## How does a mixed marker respond to a changed condition?

A thin Ge marker in Si is irradiated with 100 keV Ar⁺ ions. What happens to its depth width if one condition is changed and the others are held?

1. The fluence $\Phi$ is doubled.
2. The displacement energy $E_d$ is set to 20 eV.
3. The root-mean-square relocation length $r$ is set to 1.2 nm.
4. The ion flux $J$ is doubled at fixed fluence.

The reference case is a model with these assumed parameters: damage energy deposited per ion and unit depth $F_D=$ 500 eV/nm, $E_d=$ 15 eV, $r=$ 1 nm, atomic density $N=$ 50 nm⁻³ and initial standard deviation of the marker $s_0=$ 2 nm. The given fluence is 100 ions/nm², and the given flux is 0.100 ions/(nm² s).

### The result to use

Each ion produces $\tfrac25F_D/E_d$ displacements per unit depth. Assume that $F_D$ and $N$ are uniform across the marker, that Ge and Si atoms are displaced with equal probability, and that the surface does not recede. Dividing the displacements per volume by $N$ gives the mean number per atom:

$$\mu=\frac{2F_D\Phi}{5NE_d}.$$

Let each displacement be an independent, isotropic relocation with mean square length $L_2=r^2$. Isotropy gives $\langle\cos^2\theta\rangle=1/3$, so the mean square depth step is $L_2/3$. The steps have zero mean and are independent of their number, so their variances add:

$$v=2Dt=\frac{\mu L_2}{3}=\frac{2}{15}\,\frac{F_DL_2\Phi}{NE_d}.$$

Here $D$ is the effective mixing coefficient and $t=\Phi/J$ the irradiation time. The initial depth is independent of the relocations, so the final standard deviation is

$$w=\sqrt{s_0^2+v}.$$

### Predict by reasoning

1. **Fluence:** twice as many relocations double $v$. Since $s_0^2$ stays fixed, $w$ grows by a factor between 1 and $\sqrt2$.
2. **Displacement energy:** a larger $E_d$ means fewer displacements from the same deposited energy. Both $v$ and $w$ fall.
3. **Relocation length:** the count is unchanged, but $v$ grows as $r^2$. The marker broadens.
4. **Flux:** $D$ doubles and $t$ halves. Their product, and hence $w$, is unchanged.

For small changes, differentiating $w$ gives

$$\frac{d\ln w}{d\ln\Phi}=\frac{v}{2w^2},\qquad
\frac{d\ln w}{d\ln E_d}=-\frac{v}{2w^2},\qquad
\frac{d\ln w}{d\ln r}=\frac{v}{w^2}.$$

A small fractional change in $r$ therefore acts twice as strongly as the same fractional change in $\Phi$.

### Check by calculation

In the reference case $\mu=$ 26.7 relocations per atom.

| Case | $v$ (nm²) | $w$ (nm) | Change in $w$ (%) |
|---|---:|---:|---:|
| Reference | 8.89 | 3.59 | 0 |
| Fluence doubled | 17.8 | 4.67 | 30.0 |
| $E_d=$ 20 eV | 6.67 | 3.27 | −9.03 |
| $r=$ 1.2 nm | 12.8 | 4.10 | 14.2 |
| Flux doubled, fluence fixed | 8.89 | 3.59 | 0 |

In the last case $D$ rises from 0.00444 to 0.00889 nm²/s, while $t$ falls from 1000 to 500 s.

Doubling the fluence gives the largest broadening of the four changes. Its effect on $w$ stays below the factor $\sqrt2$ because the initial variance does not grow with fluence.

Through the common reference point, the curve for $r$ rises twice as steeply as that for $\Phi$, the curve for $E_d$ falls, and the curve for $J$ stays flat. Each curve shows $w$ when one parameter is multiplied by the factor on the horizontal axis, with $s_0=$ 2 nm and the other parameters held at their reference values; for $J$, the fluence is also held fixed. For equal factors above 1, a longer relocation length broadens the marker more than a higher fluence does.

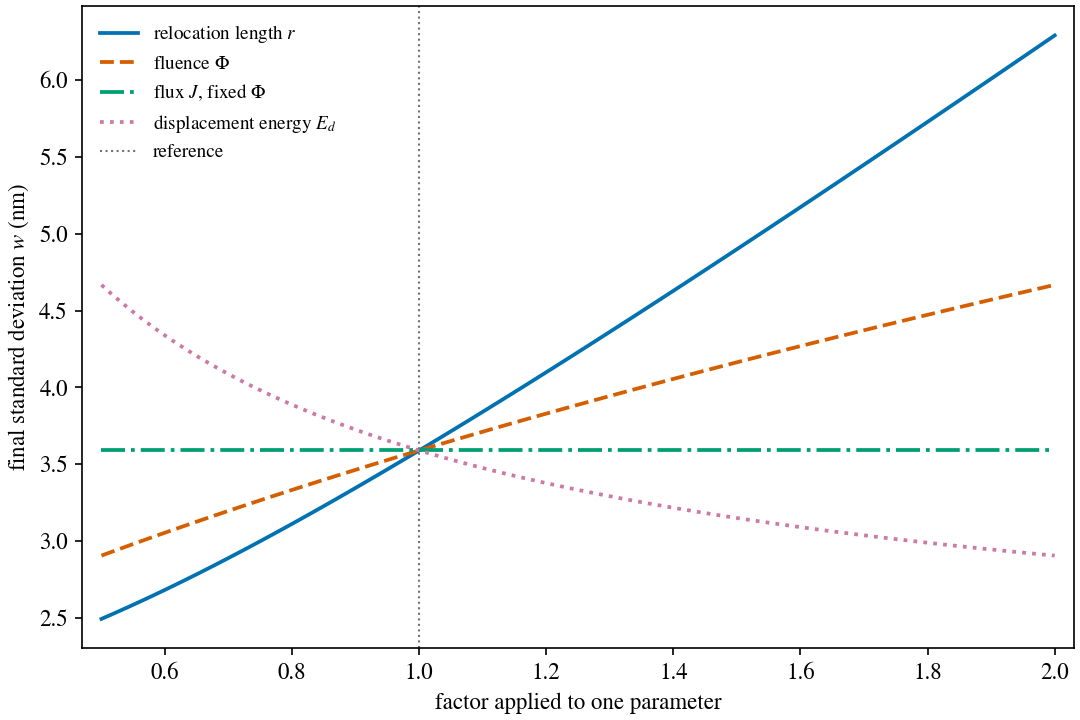

